Dear colleague,

An ion beam that erodes a crystal does two things at once: it adds displacements beneath the surface, and it moves the surface towards the damage already made. The two processes balance at a steady amorphous thickness,

d = L ln[ν/(Y x_c)], if ν/(Y x_c) > 1.

The seven problems below derive this result from the two rates, follow the approach to it, and apply it to a silicon wafer activated for bonding by argon ions of 1 keV.

CONVENTIONS AND PREMISES

Depth z is measured from the present surface and is positive into the solid. The eroded depth s is the distance the surface has receded since the beam was first switched on. The symbols are:

J: ion flux, in ions per area and time
Φ: fluence, the time integral of J
n: number of atoms per volume
Y: atoms removed per incident ion
ν: displacements made in the solid per incident ion
L: decay length of the displacement profile
x: mean number of displacements per atom, called the dose
x_c: the dose at which the crystal turns amorphous

The premises are these.

(i) The displacements of one ion are distributed in depth with the density p(z) = exp(−z/L)/L.
(ii) The numbers n, Y, ν, L and x_c are positive constants, equal in crystalline and amorphous material.
(iii) The surface stays flat, and all quantities are averages over an area struck by many ions.
(iv) Each atom stays in its layer until the surface reaches it, so that doses are not mixed between depths. Incorporated argon adds no volume.
(v) Nothing anneals: a layer keeps its dose, and it is amorphous once x ≥ x_c.
(vi) The crystal starts undamaged and extends to unlimited depth.

PROBLEM 1. THE TWO RATES

Find the speed v at which the surface recedes and the rate g(z) at which an atom at depth z collects dose.

Solution. In a time dt the beam removes JY dt atoms per area. A slab of thickness v dt contains n v dt atoms per area. Equating the two gives

v = JY/n.

In the same time the beam makes Jν dt displacements per area, of which the share p(z) dz falls between z and z + dz. That slab holds n dz atoms per area. Dividing displacements by atoms gives

g(z) = Jν p(z)/n = [Jν/(nL)] exp(−z/L).

The profile has unit area, since ∫₀^∞ exp(−z/L) dz/L = 1. Hence the integral of n g over all depths returns Jν, the number of displacements supplied per area and time. The mean depth of a displacement is ∫₀^∞ z exp(−z/L) dz/L = L.

Both v and g are proportional to J. Their ratio, the dose gained per unit of eroded depth, is therefore free of the flux:

g/v = [ν/(YL)] exp(−z/L).

The density n has cancelled as well.

PROBLEM 2. THE DOSE OF ONE LAYER

After a depth s has been eroded, a certain layer lies at depth z. Find its dose, and allow the flux to vary in time.

Solution. Follow the layer through its history. When the eroded depth was s′, with 0 ≤ s′ ≤ s, the surface stood higher by s − s′. The layer then lay at depth z + s − s′. While the eroded depth grew by ds′, the layer gained, by Problem 1,

dx = [ν/(YL)] exp[−(z + s − s′)/L] ds′.

Put w = s − s′, the depth eroded since that moment. The sum of all gains is

x(z,s) = [ν/(YL)] ∫₀^s exp[−(z + w)/L] dw
= (ν/Y) exp(−z/L) [1 − exp(−s/L)].

The flux may vary in time, because the integral runs over eroded depth. A pause in the beam adds neither dose nor erosion. The history of the flux enters through the fluence alone, since integrating v = JY/n over time gives

s = YΦ/n.

The same answer must satisfy a local balance. At fixed z, a further erosion ds brings in material from z + ds, which has its own dose, and adds fresh displacements. This requires

∂x/∂s − ∂x/∂z = [ν/(YL)] exp(−z/L).

For the solution above, the first term is [ν/(YL)] exp(−z/L) exp(−s/L). The second, with its minus sign, is [ν/(YL)] exp(−z/L) [1 − exp(−s/L)]. Their sum is the required right-hand side. At s = 0 the dose vanishes, as premise (vi) demands.

PROBLEM 3. THE STEADY PROFILE

Find the dose profile after long erosion. Show that its surface value follows from a count of displacements, and find what replaces it for another normalised profile p(z).

Solution. As s/L grows without bound, exp(−s/L) tends to zero and

x_∞(z) = (ν/Y) exp(−z/L).

An atom about to leave the surface has therefore been displaced ν/Y times on average. A count confirms this. In the steady state the stock of dose in the solid is constant. The beam supplies Jν displacements per area and time, and the departing atoms, JY of them per area and time, carry away JY x_∞(0). Equality of gain and loss gives x_∞(0) = ν/Y.

For a general profile p, the step of Problem 2 reads dx = (ν/Y) p(z + w) dw. Integration over all w from zero to infinity gives

x_∞(z) = (ν/Y) S(z), with S(z) = ∫_z^∞ p(z′) dz′.

Here S(z) is the fraction of displacements made deeper than z. The steady dose at a given depth is thus set by the part of the profile beyond it, because the layer has passed through all those greater depths on its way up. For the exponential profile S(z) = exp(−z/L), and the earlier result returns.

PROBLEM 4. FROM DOSE TO THICKNESS

Find the thickness of the amorphous layer in the steady state, and decide what happens when ν/(Y x_c) does not exceed one.

Solution. Define the dimensionless ratio

A = ν/(Y x_c).

It compares the steady surface dose ν/Y with the critical dose x_c. The dose of a given layer never falls, by premise (v), so its present dose is also the largest it has had. The amorphous region is therefore the set of depths at which the present dose is at least x_c.

The steady dose decreases strictly with z. If A > 1, it starts above x_c at the surface and crosses x_c at one depth d, where

(ν/Y) exp(−d/L) = x_c.

Taking the logarithm gives

d = L ln A = L ln[ν/(Y x_c)].

The amorphous layer fills 0 ≤ z ≤ d, with crystal beneath. The flux is absent because erosion and damage are both proportional to it. The atomic density is absent because the dose per atom and the recession speed both contain 1/n.

If A ≤ 1, the dose after any finite erosion obeys

x(z,s) ≤ (ν/Y) [1 − exp(−s/L)] < ν/Y ≤ x_c.

No layer then turns amorphous: each atom is sputtered before it has collected the critical dose. The logarithm, zero or negative in this case, is not to be read as a layer thickness.

The result can also be put in terms of the fraction S. At the boundary S(d) = 1/A, so the fraction 1/A of all displacements is made below the amorphous layer, in the crystal.

PROBLEM 5. GROWTH TOWARDS THE STEADY THICKNESS

For A > 1, find the thickness D after a depth s has been eroded, the fluence at which a chosen thickness is reached, and the motion of the boundary relative to the original surface. Then remove the erosion and compare.

Solution. Setting x(D,s) = x_c in the result of Problem 2 gives

D(s) = L ln{A [1 − exp(−s/L)]},

once the argument has reached one. Before that there is no amorphous layer. Solving for s gives the eroded depth that belongs to a thickness D between zero and d:

s(D) = −L ln[1 − exp(D/L)/A].

The fluence is Φ = n s/Y. Two cases are useful.

Onset, D = 0: s_on = −L ln(1 − 1/A).

Within δ of the end, D = d − δ: s_δ = −L ln[1 − exp(−δ/L)].

The second form follows from exp(d/L) = A. It holds for 0 < δ ≤ d, and it contains neither ν nor x_c. The corresponding fluence n s_δ/Y still depends on Y.

Relative to the original surface, the boundary lies at depth

H(s) = s + D(s) = L ln{A [exp(s/L) − 1]}.

Its slope is

dH/ds = 1/[1 − exp(−s/L)] > 1.

The boundary therefore advances into the crystal faster than the surface recedes, and the layer thickens throughout. As s grows without bound the slope tends to one. In the steady state surface and boundary move together at the speed v, and the layer is continually renewed from below.

Now let Y tend to zero at fixed fluence. Since s = YΦ/n, the bracket 1 − exp(−s/L) tends to YΦ/(nL), and the dose becomes

x = [νΦ/(nL)] exp(−z/L).

The thickness without erosion is consequently

D₀(Φ) = L ln[νΦ/(nL x_c)],

when the argument exceeds one. It grows without bound as the logarithm of the fluence. Setting D₀ equal to d gives Φ = nL/Y, the fluence that would erode one decay length L. Thus the steady thickness equals the thickness that this fluence would make in a crystal that did not erode.

PROBLEM 6. WHAT THE THICKNESS DEPENDS ON

Find how d responds to small changes of the parameters, and test its dependence on the shape of the profile at fixed mean depth.

Solution. Differentiating d = L [ln ν − ln Y − ln x_c] gives

δd = d (δL/L) + L (δν/ν − δY/Y − δx_c/x_c).

A relative change of L passes in full to d. An equal relative change of ν, Y or x_c shifts d by that fraction of L. For finite changes, multiplying Y by a factor q shifts d by −L ln q, provided A/q still exceeds one. The same holds for x_c, while multiplying ν by q shifts d by +L ln q.

For the shape, compare the exponential with the profile

p₂(z) = (4z/L²) exp(−2z/L).

It has unit area and the same mean depth L, but it vanishes at the surface. The fraction made deeper than z is

S₂(z) = (1 + 2z/L) exp(−2z/L).

By Problem 3 the steady thickness d₂ solves

(1 + 2d₂/L) exp(−2d₂/L) = 1/A.

The left side falls strictly from one to zero, so for A > 1 there is one positive root. Its distance from L ln A measures what the choice of profile contributes, with the mean depth and all other parameters held fixed. Problem 7 gives the number.

PROBLEM 7. ARGON OF 1 keV ON SILICON

A silicon wafer is activated for bonding by argon ions of energy E = 1 keV, with a flux J = 10¹⁴ cm⁻² s⁻¹. Find the steady amorphous thickness, the fluences at which the layer appears and comes within δ = 0.1 nm of its final thickness, and the total amorphous thickness after two such wafers are joined.

Solution. The model needs a number of displacements per ion. Take the Norgett–Robinson–Torrens rule, which for a damage energy T above 5E_d/2 reads

ν = 2T/(5E_d).

Here T is the energy spent in displacing collisions and E_d is the displacement energy. Assume that T is a fraction f = 0.75 of E, and assume E_d = 15 eV. Then T = 750 eV, which lies above the limit 5E_d/2 = 37.5 eV, and

ν = 20.

The remaining parameters are assumed too: L = 1 nm, Y = 0.5, x_c = 0.5 and n = 5 × 10²² cm⁻³. All results below belong to this model of argon on silicon.

The steady surface dose is ν/Y = 40 displacements per atom. The ratio to the critical dose is

A = 80.

It exceeds one, so a steady amorphous layer exists, with thickness

d = L ln A = 4.38 nm.

Of all displacements, 1.25 percent are made in the crystal below this layer.

The layer first appears after an eroded depth s_on = 0.0126 nm, at a fluence of 1.26 × 10¹⁴ cm⁻². At the stated flux this takes 1.26 s. It comes within 0.1 nm of its steady thickness after an eroded depth of 2.35 nm, at a fluence of 2.35 × 10¹⁶ cm⁻². This takes 235 s. With ten times the flux the last time falls to 23.5 s, while the fluence and the thickness stay the same.

Three chosen fluences show the growth. D is the thickness with erosion, and D₀ is the thickness that the same damage would give without it.

Φ = 10¹⁵ cm⁻²: s = 0.100 nm, D = 2.03 nm, D₀ = 2.08 nm
Φ = 10¹⁶ cm⁻²: s = 1 nm, D = 3.92 nm, D₀ = 4.38 nm
Φ = 10¹⁷ cm⁻²: s = 10 nm, D = 4.38 nm, D₀ = 6.68 nm

At the largest of these fluences D lies 4.54 × 10⁻⁵ nm below the steady value. Further sputtering then removes silicon without a lasting gain or loss of amorphous thickness beyond this difference.

The plot below shows D and D₀ against the fluence on a logarithmic axis, with ν = 20, L = 1 nm, Y = 0.5, x_c = 0.5 and n = 5 × 10²² cm⁻³ held fixed. The two curves nearly coincide at low fluence and then separate: D levels off at d, while D₀ crosses d at Φ = nL/Y = 1.00 × 10¹⁶ cm⁻² and continues to rise.

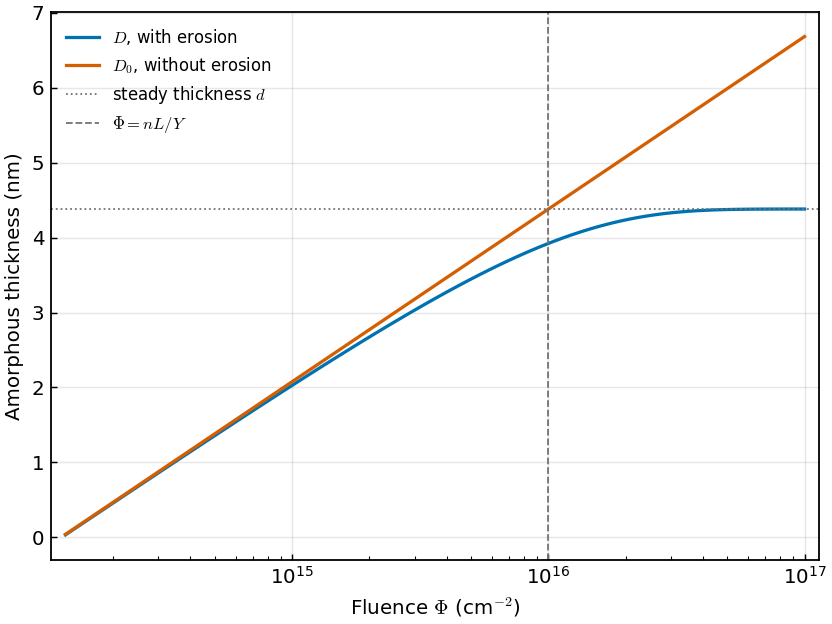

The assumed parameters carry over into the answer as Problem 6 states. Doubling Y or x_c, with the rest fixed, lowers d by L ln 2 = 0.693 nm. Doubling ν raises it by the same amount. Replacing the exponential by the profile p₂ of equal mean depth gives

d₂ = 3.19 nm,

which is 1.19 nm thinner. The thickness therefore depends on the deep part of the displacement profile, and the mean depth by itself does not fix it.

For the joint, let both silicon wafers be sputtered to the steady state and brought face to face, and let the joining leave the two layers unchanged. The amorphous layers then meet at the bond and form one region of thickness

2d = 8.76 nm.

For two dissimilar crystals, each satisfying the premises with its own parameters and with A₁ and A₂ above one, the same addition gives L₁ ln A₁ + L₂ ln A₂. Neither term contains the flux, so the two wafers may be activated at different fluxes without changing the sum.